# When the floating wall stops holding back negative ions: a one-cell chlorine afterglow

In a chlorine afterglow the positive ions are taken to be $\mathrm{Cl_2^+}$ and the negative ions $\mathrm{Cl^-}$. A floating wall that sits below the plasma potential reflects cold $\mathrm{Cl^-}$. This guide finds the electronegativity at which that potential drop vanishes, using one plasma cell, one potential step and three densities. Cover the text below each **Predict** prompt until you have written down an answer.

## 1. The model and its conventions

Temperatures are written in energy units, so $T_e$ stands for $k_BT_e$. The elementary charge is $e>0$. The drop is

$$\Phi = V_{\text{cell}}-V_{\text{wall}},$$

so a positive $\Phi$ repels electrons and $\mathrm{Cl^-}$ from the wall. The electronegativity is $\alpha=n_-/n_e$.

The premises are:

1. The cell is uniform and neutral, $n_+=n_e+n_-$. Its densities are also the densities at the sheath edge.
2. The sheath is a single collisionless potential step of height $\Phi$.
3. $\mathrm{Cl_2^+}$ reaches the step as a beam of density $n_+$ and normal speed $u_+$, the positive-ion edge speed.
4. Electrons are Maxwellian at a constant temperature $T_e$.
5. $\mathrm{Cl^-}$ is cold: its kinetic energy in the cell is zero.
6. The wall floats, with zero net current at each instant, and it emits no particles.

Neutrality gives a relation used throughout:

$$\frac{n_+}{n_e}=1+\alpha .$$

For numbers, take an assumed electron temperature of 0.1 eV and an assumed edge speed of 400 m/s. The results are those of this model cell.

**Predict.** Which species can carry negative charge to the wall while $\Phi>0$?

Electrons alone. A $\mathrm{Cl^-}$ ion with zero kinetic energy cannot climb a repelling step of any positive height. Premise 5 therefore makes the statement "electrons carry the negative wall current" hold for every $\Phi>0$, however small.

## 2. The electron flux over the step

Let $v$ be the electron velocity component toward the wall. An electron crosses a repelling step if $\tfrac12 m_ev^2>e\Phi$.

**Predict.** Does the step change the electron flux by a power of $\Phi$ or by an exponential?

Integrate the flux over the electrons that are fast enough:

$$\Gamma_e=n_e\sqrt{\frac{m_e}{2\pi T_e}}\int_{\sqrt{2e\Phi/m_e}}^{\infty} v\,e^{-m_ev^2/2T_e}\,dv .$$

With $w=m_ev^2/2$ we have $v\,dv=dw/m_e$, and the integral becomes

$$\frac1{m_e}\int_{e\Phi}^{\infty}e^{-w/T_e}\,dw=\frac{T_e}{m_e}\,e^{-e\Phi/T_e}.$$

Hence

$$\Gamma_e=n_e\sqrt{\frac{T_e}{2\pi m_e}}\;e^{-e\Phi/T_e}=\frac{n_e\bar v}{4}\,e^{-e\Phi/T_e},\qquad \bar v=\sqrt{\frac{8T_e}{\pi m_e}} .$$

Here $\bar v$ is the mean electron speed. The dependence on the drop is exponential. For the model cell, $\bar v=$ 2.12 × 10⁵ m/s.

## 3. The floating drop and its zero

The positive-ion flux is $\Gamma_+=n_+u_+$. Zero net current requires

$$n_+u_+=\frac{n_e\bar v}{4}\,e^{-e\Phi/T_e}.$$

**Predict.** If $n_+/n_e$ rises at fixed $T_e$ and $u_+$, does the drop grow or shrink?

Solve for the drop:

$$\boxed{\,e\Phi=T_e\ln\!\left(\frac{n_e\bar v}{4n_+u_+}\right)\,}$$

It shrinks. Fewer electrons per positive ion must deliver the same charge, so a larger fraction of them must be let through.

Define the ratio of the electron thermal flux speed to the ion edge speed,

$$\mathcal R=\frac{\bar v}{4u_+}.$$

Then

$$e\Phi=T_e\ln\frac{\mathcal R}{1+\alpha}.$$

The drop is positive for $1+\alpha<\mathcal R$ and vanishes at

$$\boxed{\,\frac{n_+}{n_e}=\mathcal R=\frac{\bar v}{4u_+},\qquad \alpha_*=\frac{\bar v}{4u_+}-1\,}$$

The subtraction of 1 separates the density ratio $n_+/n_e$ from the electronegativity $n_-/n_e$. A zero at positive electronegativity requires $\mathcal R>1$.

In the model cell, $\mathcal R=$ 132.3 and $\alpha_*=$ 131.3.

**Predict.** At fixed $u_+$, the electron temperature is reduced to one quarter. What happens to the threshold?

Since $\bar v\propto\sqrt{T_e}$, the ratio $\mathcal R$ is halved, and the new threshold is $\mathcal R/2-1=$ 65.1. If $u_+$ also varies as $\sqrt{T_e}$, the two square roots cancel and the threshold stays where it was.

## 4. What happens past the zero

**Predict.** Suppose $\alpha$ exceeds $\alpha_*$. Could the wall restore the current balance by attracting more electrons?

No. At $\Phi=0$ every electron moving toward the wall already crosses, giving $\Gamma_e=n_e\bar v/4$. A reversed step, $\Phi<0$, cannot increase the number incident from the cell.

The positive beam also keeps its flux at first. It crosses a reversed step as long as

$$e|\Phi|<\tfrac12M_+u_+^2 ,$$

where $M_+$ is the $\mathrm{Cl_2^+}$ mass. With a mass of 70.9 amu, the limit is 0.0588 V. Within this range, charge balance requires a negative-ion flux

$$\Gamma_-=n_+u_+-\frac{n_e\bar v}{4}=n_eu_+(1+\alpha-\mathcal R)=n_eu_+(\alpha-\alpha_*).$$

This is positive for $\alpha>\alpha_*$, and the reversed step has the sign that pulls $\mathrm{Cl^-}$ toward the wall. The zero of $\Phi$ is thus the boundary between confinement of cold $\mathrm{Cl^-}$ and its participation in the wall current.

## 5. Letting the afterglow reach the threshold

So far $\alpha$ has been a chosen number. Now let wall loss change it. The cell is a slab between two identical floating walls, an assumed 0.1 m apart. Volume reactions are switched off for this section, and $u_+$ is held constant.

The positive-ion loss rate per ion is

$$\nu=\frac{2u_+}{L}.$$

While $\Phi>0$, the confined negative ions keep their number:

$$\frac{dn_+}{dt}=-\nu n_+,\qquad \frac{dn_-}{dt}=0 .$$

These are two modes: one decays and the other stands still. Neutrality then gives $dn_e/dt=-\nu n_+$, which also says that electrons leave at the same rate as positive ions.

**Predict.** The electron density falls while $n_-$ stays fixed. Is the growth of $\alpha$ linear in $\alpha$?

Differentiate $\alpha=n_-/n_e$:

$$\frac{d\alpha}{dt}=-\frac{n_-}{n_e^2}\frac{dn_e}{dt}=\nu\,\frac{n_-}{n_e}\frac{n_+}{n_e}=\nu\,\alpha(1+\alpha).$$

The growth contains a quadratic term. Separating variables from the initial value $\alpha_0$ gives

$$\nu t=\int_{\alpha_0}^{\alpha}\frac{d\alpha'}{\alpha'(1+\alpha')}
=\ln\!\left[\frac{1+\alpha_0}{\alpha_0}\,\frac{\alpha}{1+\alpha}\right].$$

Insert $\alpha=\alpha_*=\mathcal R-1$ to obtain the collapse time:

$$\boxed{\,t_*=\frac1\nu\ln\!\left[\frac{1+\alpha_0}{\alpha_0}\left(1-\frac1{\mathcal R}\right)\right]\,}$$

for $0<\alpha_0<\alpha_*$. Starting from $\alpha_0=$ 1, the model cell gives $t_*=$ 85.7 µs.

**Predict.** Does the drop approach zero gently, or does its fall speed up?

Use $e\Phi=T_e\ln[\mathcal R/(1+\alpha)]$:

$$\frac{d\Phi}{dt}=-\frac{T_e}{e}\,\frac1{1+\alpha}\,\frac{d\alpha}{dt}=-\frac{T_e}{e}\,\nu\,\alpha .$$

The fall speeds up in proportion to $\alpha$. Four points along the closed solution show it:

| $\alpha$ | time (µs) | drop $\Phi$ (V) | $-d\Phi/dt$ (V/s) |
|---:|---:|---:|---:|
| 1 | 0 | 0.419 | 800 |
| 10 | 74.7 | 0.249 | 8000 |
| 100 | 85.4 | 0.0270 | 80000 |
| 131 | 85.7 | 0 | 1.05 × 10⁵ |

The last interval can be made precise. The drop equals $T_e/e$ when $1+\alpha=\mathcal R/\exp(1)$. From there to collapse the time is

$$\Delta t=\frac1\nu\ln\!\left[\frac{1-1/\mathcal R}{1-\exp(1)/\mathcal R}\right],$$

which is 1.65 µs here.

## 6. Comparison with the general statement

The general statement concerns a floating wall at which Maxwellian electrons carry the negative current. Its densities are those at the sheath edge:

$$e\Phi=T_e\ln\frac{n_{e,s}\bar v}{4n_{+,s}u_+},\qquad \Phi=0\ \text{ at }\ \frac{n_{+,s}}{n_{e,s}}=\frac{\bar v}{4u_+}.$$

The one-cell model reproduces both expressions, with $n_{e,s}=n_e$ and $n_{+,s}=n_+$ by uniformity. Its cold $\mathrm{Cl^-}$ makes the current premise true all the way down to $\Phi=0$.

**Predict.** Give $\mathrm{Cl^-}$ a nonzero temperature. Will the zero of the drop move to larger or smaller $\alpha$?

Replace premise 5 by a Maxwellian of temperature $T_-$ and ion mass $M_-$. The integral of Section 2 applies with these values. Define

$$y=\frac{e\Phi}{T_e},\qquad \gamma=\frac{T_e}{T_-},\qquad s=\frac1{u_+}\sqrt{\frac{T_-}{2\pi M_-}} .$$

Dividing the current balance by $n_eu_+$ gives, for $\Phi\ge0$,

$$1+\alpha=\mathcal R\,e^{-y}+\alpha s\,e^{-\gamma y}.$$

The second term on the right is the $\mathrm{Cl^-}$ wall flux. Setting $y=0$ gives $1+\alpha=\mathcal R+\alpha s$. For $\mathcal R>1$ and $s<1$ the zero is therefore at

$$\alpha_{\text{warm}}=\frac{\mathcal R-1}{1-s}=\frac{\alpha_*}{1-s}.$$

It moves to larger $\alpha$. The thermal $\mathrm{Cl^-}$ flux helps to balance the positive ions, so a repelling drop survives beyond the electron-only threshold.

Take an assumed $\mathrm{Cl^-}$ temperature of 0.03 eV and the ion mass 35.45 amu, with $u_+$ unchanged. Then $s=$ 0.285. The three thresholds are:

| Description | $\alpha$ at $\Phi=0$ |
|---|---:|
| One cell, cold $\mathrm{Cl^-}$ | 131 |
| General statement, electrons carry the negative current | 131 |
| One cell, warm $\mathrm{Cl^-}$ current included | 184 |

**Predict.** At $\alpha=\alpha_*$, where the electron-only drop is zero, what is the warm drop?

It solves

$$\mathcal R=\mathcal R e^{-y}+(\mathcal R-1)s e^{-\gamma y}.$$

The right side decreases with $y$ and exceeds $\mathcal R$ at $y=0$, so there is one positive solution. It gives $\Phi=$ 0.0173 V, and $\mathrm{Cl^-}$ carries 15.9 percent of the negative wall current.

Warm negative ions thus reach the wall before the drop vanishes. The threshold $\bar v/(4u_+)$ marks the sharp onset when $\mathrm{Cl^-}$ is cold. With $u_+$ held fixed, $T_-\to0$ gives $s\to0$, and the warm threshold returns to $\alpha_*$.

Warm $\mathrm{Cl^-}$ requires a larger electronegativity than cold $\mathrm{Cl^-}$ to bring the drop down to the same $\Phi$, and the gap between the two curves is widest at $\Phi=0$. The plot shows the $\alpha$ that balances the wall current at each drop, with $T_e=$ 0.1 eV and $u_+=$ 400 m/s held fixed and $T_-=$ 0.03 eV for the warm ions. The warm curve crosses the level $\alpha_*$ at $\Phi=$ 0.0173 V, while the cold curve reaches it only at zero drop.

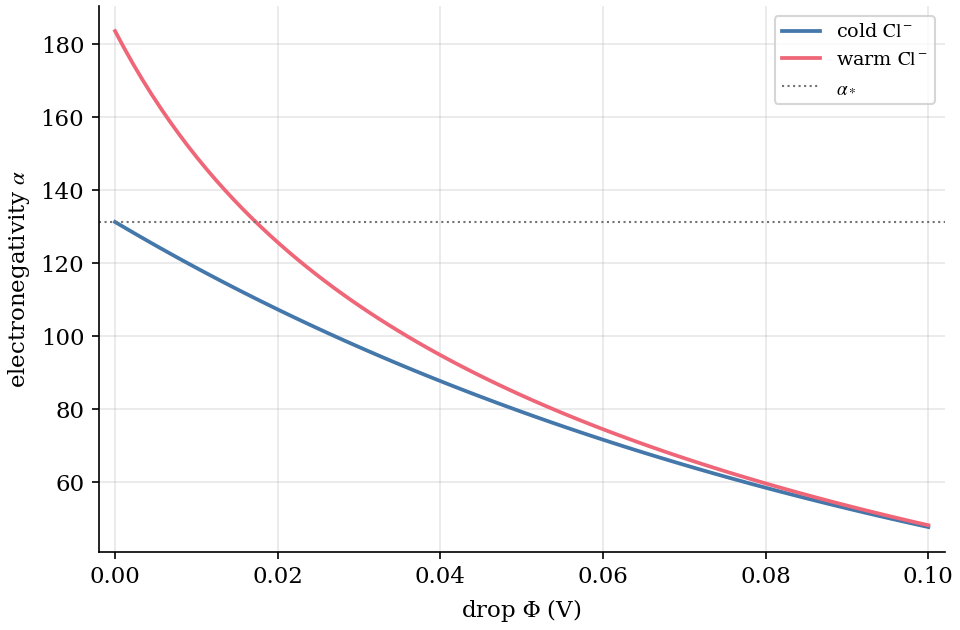

## 7. Try the next step: add attachment

Keep $\mathrm{Cl^-}$ cold and restore one volume reaction,

$$e^-+\mathrm{Cl_2}\longrightarrow \mathrm{Cl}+\mathrm{Cl^-},$$

with a constant frequency $\nu_a$ per electron. The newly formed $\mathrm{Cl^-}$ is also assigned zero kinetic energy.

**Predict.** Does attachment change the collapse ratio, the collapse time, or both?

The wall balance contains no attachment term, so the threshold $n_+/n_e=\mathcal R$ is unchanged. The electron equation becomes

$$\frac{dn_e}{dt}=-\nu n_+-\nu_an_e .$$

Use $\rho=n_e/n_+$, $\tau=\nu t$ and $k=\nu_a/\nu$. The quotient rule gives

$$\frac{d\rho}{d\tau}=-1-k\rho+\rho=-\left[(1-\rho)+k\rho\right].$$

Attachment adds the term $k\rho$ to the rate of fall, so $\rho$ reaches $1/\mathcal R$ sooner. For $k\ne1$, integration from $\rho_0=1/(1+\alpha_0)$ yields

$$t_a=\frac1{\nu(k-1)}\ln\!\left[\frac{1+(k-1)\rho_0}{1+(k-1)/\mathcal R}\right].$$

Setting $k=0$ recovers $t_*$, because $1-\rho_0=\alpha_0/(1+\alpha_0)$.

With an assumed attachment frequency of 20000 s⁻¹, the collapse time becomes 45.7 µs, compared with 85.7 µs without attachment. The electronegativity at collapse remains

$$\alpha_*=\frac{\bar v}{4u_+}-1 .$$